Optimum area ratio of the multi-tanh doublet

A multi-tanh doublet consists of two bipolar differential pairs in parallel, whose unequal emitter areas shift their transfer curves in opposite directions. We derive its transfer curve from the transistor law, find the area ratio at which the cubic term vanishes, and work out the intermodulation that remains when the doublet is the input stage of a mixer.

1. Circuit, premises and conventions

Transistors Q1 and Q2 share one emitter node and form the first pair. Q3 and Q4 share another and form the second. Q1 and Q4 have emitter area A·S, and Q2 and Q3 have area S, so A is the area ratio. The bases of Q1 and Q3 lie at +v/2 relative to a fixed bias, and those of Q2 and Q4 lie at −v/2. The collectors of Q1 and Q3 are joined, as are those of Q2 and Q4. With collector currents i₁ to i₄, the output is the difference current

i = (i₁ + i₃) − (i₂ + i₄).

Balance means v = 0. The results hold under four premises.

P1. Each transistor is forward active, with collector current i_C = J_S × (emitter area) × exp(v_BE/V_T), independent of collector voltage. Here V_T = kT/q, with k the Boltzmann constant and q the elementary charge. All four transistors have the same temperature T and the same saturation current density J_S.

P2. The base current is i_C/β + τ_F di_C/dt. The second term supplies the stored charge τ_F i_C. The current gain β and the transit time τ_F are independent of current and equal for all four transistors. The model has no other stored charge and no series resistance.

P3. Each emitter node is fed by an ideal current source of constant value I_T, the tail current.

P4. The bases are driven by ideal voltage sources, and the circuit is in its steady state.

For a SiGe heterojunction bipolar transistor (HBT), the germanium profile of the base enters this model through J_S, β and τ_F.

We define the transconductance coefficients by the expansion about balance,

i = g₀ + g₁v + g₂v² + g₃v³ + …,   gₙ = (1/n!) dⁿi/dvⁿ at v = 0.   (1)

The third-order transconductance is g₃, and we call the area ratio optimum when g₃ = 0. Signal amplitudes are peak values of the differential voltage or current.

2. One pair with unequal areas

Two conditions fix the currents of a pair: one on their sum and one on their ratio.

The emitter current of a transistor is its collector current plus its base current. Write s = i₁ + i₂ and α = β/(β + 1). By P2 and P3, Kirchhoff's current law at the first emitter node reads

s/α + τ_F ds/dt = I_T.   (2)

The input voltage does not appear in this equation. Its general solution is s = αI_T + K exp[−t/(ατ_F)], with K a constant. The exponential has decayed in the steady state, so the sum is constant whatever the waveform of v:

i₁ + i₂ = αI_T ≡ I.   (3)

For the ratio we use P1. The two emitters are at the same potential, so the two base-emitter voltages differ by v. The factor J_S·S cancels, leaving

i₁/i₂ = A exp(v/V_T) = exp(u + L),   (4)

where we have introduced the dimensionless quantities

u = v/V_T,   L = ln A.

The area ratio thus acts like a voltage V_T·L added to the input. This is the offset of the pair. Dividing the difference of the currents by their sum gives

(i₁ − i₂)/(i₁ + i₂) = [exp(u + L) − 1]/[exp(u + L) + 1].

Multiplying numerator and denominator by exp[−(u + L)/2] turns the right side into a hyperbolic tangent. With (3),

i₁ − i₂ = I tanh[(u + L)/2].   (5)

Equations (3) and (4) hold at every instant. Under P1 to P4, therefore, (5) applies to a radio-frequency input just as it does to a static one.

3. The transfer curve of the doublet

In the second pair the larger transistor is on the other side, so i₃/i₄ = exp(u − L). Its tail current is the same, and its difference current is (5) with L replaced by −L. Adding the two pairs,

i = I {tanh[(u + L)/2] + tanh[(u − L)/2]}.   (6)

To combine the terms we use the identities

tanh x + tanh y = sinh(x + y)/(cosh x cosh y),
2 cosh x cosh y = cosh(x + y) + cosh(x − y).

With x = (u + L)/2 and y = (u − L)/2 we have x + y = u and x − y = L. Hence

i = 2I sinh u/(cosh u + c),   (7)

c = cosh L = (A + 1/A)/2.   (8)

The geometry enters through the single number c, which is at least 1. Equation (7) is odd in u, so g₀, g₂ and all other even coefficients vanish.

For A = 1 we have c = 1, and (6) becomes i = 2I tanh(u/2). This is a plain differential pair with tail current 2I_T. It draws the same supply current as the doublet and will be our reference.

4. Expansion about balance

Write

sinh u/(cosh u + c) = b₁u + b₃u³ + b₅u⁵ + …

With j the imaginary unit, the zeros of the denominator nearest the origin are u = ±L ± jπ, so the series converges for |u| < √(L² + π²). Set D = 1 + c, multiply through by the denominator, and insert the series of sinh and cosh:

u + u³/6 + u⁵/120 + … = (D + u²/2 + u⁴/24 + …)(b₁u + b₃u³ + b₅u⁵ + …).

Equating the coefficients of u, u³ and u⁵ gives

D b₁ = 1,
D b₃ + b₁/2 = 1/6,
D b₅ + b₃/2 + b₁/24 = 1/120.

We solve these in order. The first gives b₁ = 1/D. The second then gives b₃ = (D − 3)/(6D²), and the third gives b₅ = (D² − 15D + 30)/(120D³). In terms of c,

b₁ = 1/(1 + c),
b₃ = (c − 2)/[6(1 + c)²],
b₅ = (c² − 13c + 16)/[120(1 + c)³].   (9)

Comparison of (7) with (1) shows that gₙ = 2I bₙ/V_Tⁿ. From (8), 1 + c = (A + 1)²/(2·A) and c − 2 = (A² − 4·A + 1)/(2·A). Substituting,

g₁ = (I/V_T) · 4·A/(A + 1)²,   (10)

g₃ = (I/V_T³) · 2·A(A² − 4·A + 1)/[3(A + 1)⁴].   (11)

5. The optimum ratio

In (11) every factor other than A² − 4·A + 1 is positive. The third-order transconductance therefore vanishes if and only if

A² − 4·A + 1 = 0,

which is the condition c = 2. The roots are 2 + √3 and 2 − √3. Their product is 1, and replacing A by 1/A merely exchanges the two terms of (6), so both roots describe the same transfer curve. Taking A ≥ 1 from here on, the optimum is

A₀ = 2 + √3 ≈ 3.73.   (12)

For 1 ≤ A < A₀ the coefficient g₃ is negative and the stage compresses small signals. For A > A₀ it is positive and the stage expands them.

The tail current and the temperature enter (11) through the prefactor I/V_T³, which scales g₃ but cannot move its zero. The optimum ratio is thus independent of temperature and tail current. It is also independent of J_S, β and τ_F, and hence of the germanium profile in this model.

The temperature independence can be traced to (4). The null requires an offset of V_T ln A₀ = 1.317 V_T, which is proportional to absolute temperature. A fixed area ratio supplies an offset with just this proportionality.

At c = 2 the coefficients (9) are b₁ = 1/3, b₃ = 0 and b₅ = −1/540, so

i = (2I/3)(u − u⁵/180 + …).   (13)

For the plain pair, c = 1 gives

i = I(u − u³/12 + u⁵/120 − …).   (14)

The optimum doublet has g₁ = 2I/(3V_T), against I/V_T for the plain pair. Removing the cubic term costs one third of the transconductance at equal supply current.

6. What each pair contributes

Differentiating the pairs separately checks (12) and shows the role of equal tail currents. Let z = tanh[(u + L)/2]. Since the derivative of tanh is 1 − tanh², repeated use of the chain rule gives

dz/du = (1 − z²)/2,
d²z/du² = −z(1 − z²)/2,
d³z/du³ = −(1 − z²)(1 − 3z²)/4.

The same formulas hold for the second pair. At balance, z equals +p in the first pair and −p in the second, where p = tanh(L/2) = (A − 1)/(A + 1). For this section, allow the pairs different collector current sums I_a and I_b. Then

g₂ = −(I_a − I_b) p(1 − p²)/(4V_T²),
g₃ = −(I_a + I_b)(1 − p²)(1 − 3p²)/(24V_T³).   (15)

As p² < 1, the zero of g₃ lies at p = 1/√3. This gives A = (1 + p)/(1 − p) = (√3 + 1)/(√3 − 1) = 2 + √3, in agreement with (12).

The third derivative is even in z, so the cubic terms of the two pairs have the same sign and cannot cancel each other. At A₀ each is zero by itself: each pair sits at an inflection point of its own transconductance curve. The second derivative is odd in z, and it is the quadratic terms that cancel between the pairs when the tail currents are equal.

7. Flatness of the transconductance

Return to equal tail currents. The incremental transconductance at any input is g_m = di/dv. Applying the quotient rule to (7), with cosh²u − sinh²u = 1,

g_m = (2I/V_T)(1 + c cosh u)/(cosh u + c)².   (16)

A second differentiation gives

dg_m/du = (2I/V_T) sinh u (c² − 2 − c cosh u)/(cosh u + c)³.

The bracket c² − 2 − c cosh u is largest at u = 0, where it equals (c − 2)(c + 1). For c ≤ 2 it is negative at every u ≠ 0, so g_m falls steadily on both sides of balance. For c > 2 it is positive near u = 0, and balance becomes a dip between two peaks. A₀ is therefore the largest ratio for which g_m has a single peak.

The input u = v/V_T is swept through balance in the figure, which shows the transconductance (16), divided by its value g₁ at balance, for the area ratios 1, 2, A₀ and 6. The peak is rounded for A = 1 and A = 2, becomes flat at A₀ ≈ 3.73, where its curvature vanishes with g₃, and has split in two for A = 6.

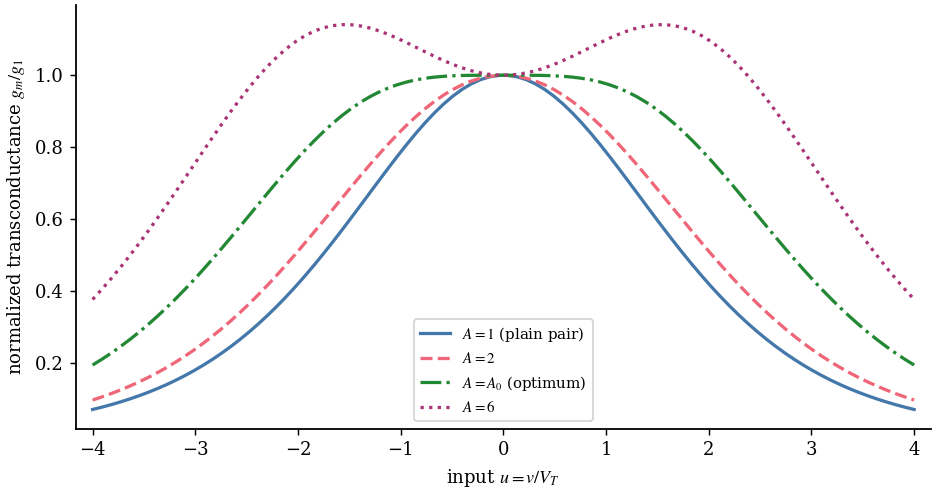

Write w = cosh u. At the optimum, (16) gives g_m/g₁ = 3(1 + 2w)/(w + 2)². Because 3(1 + 2w) = (w + 2)² − (w − 1)², this is

g_m/g₁ = 1 − [(w − 1)/(w + 2)]².

For the plain pair, (16) gives g_m/g₁ = 1 − (w − 1)/(w + 1). Setting each expression equal to 1 − δ and solving for w, we find the input at which g_m has dropped by a fraction δ:

optimum doublet: |v| = V_T arcosh[(1 + 2√δ)/(1 − √δ)],
plain pair: |v| = V_T arcosh[(1 + δ)/(1 − δ)].   (17)

8. Two-tone intermodulation

Apply two tones of equal amplitude V,

v = V(cos θ₁ + cos θ₂),   θ₁ = ω₁t,   θ₂ = ω₂t,

and let U = V/V_T, with 2U < π so that the series of section 4 converges. We take the frequencies to be incommensurate, so that distinct mixing products fall at distinct frequencies. The product of interest lies at 2ω₁ − ω₂, next to the two tones.

The output is even and periodic in each phase, so it has a double cosine series. Its term in cos 2θ₁ cos θ₂ divides equally between the frequencies 2ω₁ − ω₂ and 2ω₁ + ω₂. The signed amplitude at 2ω₁ − ω₂ is thus half that Fourier coefficient:

H = (2/π²) ∫∫ i cos 2θ₁ cos θ₂ dθ₁ dθ₂,   (18)

with both integrals running from 0 to π.

To expand H in powers of V, write each cosine as a sum of two exponentials. Then vⁿ is (V/2)ⁿ times a sum of products of n exponentials, and we count the products whose total phase is 2θ₁ − θ₂.

For n = 3 the phases must be (θ₁, θ₁, −θ₂), which can be ordered in 3 ways. For n = 5 they are either (θ₁, θ₁, θ₁, −θ₁, −θ₂), with 20 orderings, or (θ₁, θ₁, θ₂, −θ₂, −θ₂), with 30. Adding the complex conjugate doubles each count. The weights are 2 × 3/2³ = 3/4 and 2 × 50/2⁵ = 25/8, so

H = (3/4)g₃V³ + (25/8)g₅V⁵ + …

We define the intermodulation ratio r as H divided by the linear response g₁V:

r = (3/4)(b₃/b₁)U² + (25/8)(b₅/b₁)U⁴ + …   (19)

With the coefficients of (13) and (14), the leading terms are

plain pair: r = −U²/16 + …,
optimum doublet: r = −5U⁴/288 + …   (20)

The optimum doublet still produces a line at 2ω₁ − ω₂, generated by its fifth-order term. At small drive that line grows by 5 dB per decibel of input, against 3 dB for the plain pair.

The third-order intercept is the amplitude at which the cubic term (3/4)|g₃|V³ equals g₁V. From (9),

V_IP3 = V_T √[8(1 + c)/|c − 2|].   (21)

It equals 4V_T for the plain pair and diverges as A approaches A₀, where the distortion is given by (20) instead.

To complete the mixer, let an ideal switching stage multiply i by a square wave of levels ±1 at the local-oscillator frequency ω_LO, with no integer relation among ω₁, ω₂ and ω_LO. The fundamental of this wave is (4/π) cos ω_LO t. A product of two cosines puts half its amplitude at the difference frequency, so each input line is translated with the factor 2/π. The conversion transconductance is (2/π)g₁, and r is the same at the intermediate frequency as at the input frequency.

9. Tolerance on the area ratio

Suppose that both pairs have A = A₀(1 + ε), with |ε| small. From (8), A dc/dA = (A − 1/A)/2, which equals √3 at A₀. To first order, c − 2 = √3 ε, and (9) gives b₃/b₁ = √3 ε/18. Keeping the leading term of each kind in (19),

r ≈ (√3/24) εU² − (5/288)U⁴.   (22)

A ratio below the optimum adds to the fifth-order residue, and a ratio above it opposes the residue. The term caused by the error is the smaller of the two as long as

|ε| < 5U²/(12√3).   (23)

This tolerance is proportional to the square of the signal amplitude, so it tightens as the signal gets smaller.

10. Numerical illustration: a SiGe HBT mixer input stage at 5 GHz

Consider a model SiGe HBT stage that obeys P1 to P4, with assumed parameters β = 200 and τ_F = 1 ps. The results below belong to this model. Each pair has a tail current of 2 mA, the temperature is 300 K, and two closely spaced tones near 5 GHz each have an amplitude of 5 mV.

The thermal voltage is V_T = 25.85 mV, so U = 0.193, and (3) gives I = 1.99 mA. At the optimum ratio the offsets are ±34.0 mV. The transconductance is g₁ = 51.3 mA/V, and the conversion transconductance is 32.7 mA/V.

The frequency enters through the base current that the sources of P4 must deliver. Since i₁ + i₃ = I + i/2, premise P2 gives a linear signal current of amplitude (g₁V/2)√(1/β² + ω²τ_F²) per tone at each input terminal. At ω/2π = 5 GHz this is 4.08 µA.

By (17), the transconductance stays within 1% of its value at balance for inputs up to ±20.6 mV. The plain pair does so up to ±5.19 mV, so the doublet widens this range by a factor of 3.96.

The table compares the plain pair, the optimum doublet and the nearest whole-number ratio, A = 4. It gives 20 log₁₀|r| in two ways: from the two terms of the series (19), and from numerical integration of (18) with the full transfer curve (7).

Area ratio | g₁ (mA/V) | Series (dB) | Integral (dB)
1 | 77.0 | -52.8 | -52.8
A₀ | 51.3 | -92.3 | -92.4
4 | 49.3 | -75.9 | -75.9

At equal input and equal supply current, the optimum ratio lowers the intermodulation ratio by 39.7 dB relative to the plain pair. If the doublet is driven 3/2 times harder, to restore the same linear output current, the integral gives -78.5 dB, which is still an improvement of 25.8 dB.

At an amplitude of 5 mV the tolerance (23) is ±0.90%. The ratio A = 4 exceeds A₀ by 7.2%, so its cubic term dominates, and its intermodulation ratio lies 16.6 dB above that of the optimum doublet. Its intercept (21) is 366 mV, against 103 mV for the plain pair.

Finally, warm the optimum stage to 400 K with I_T and β held fixed. The offsets rise to ±45.4 mV and g₁ falls to 38.5 mA/V. The value of c remains 2, so the third-order transconductance at balance remains zero with the same area ratio, 2 + √3.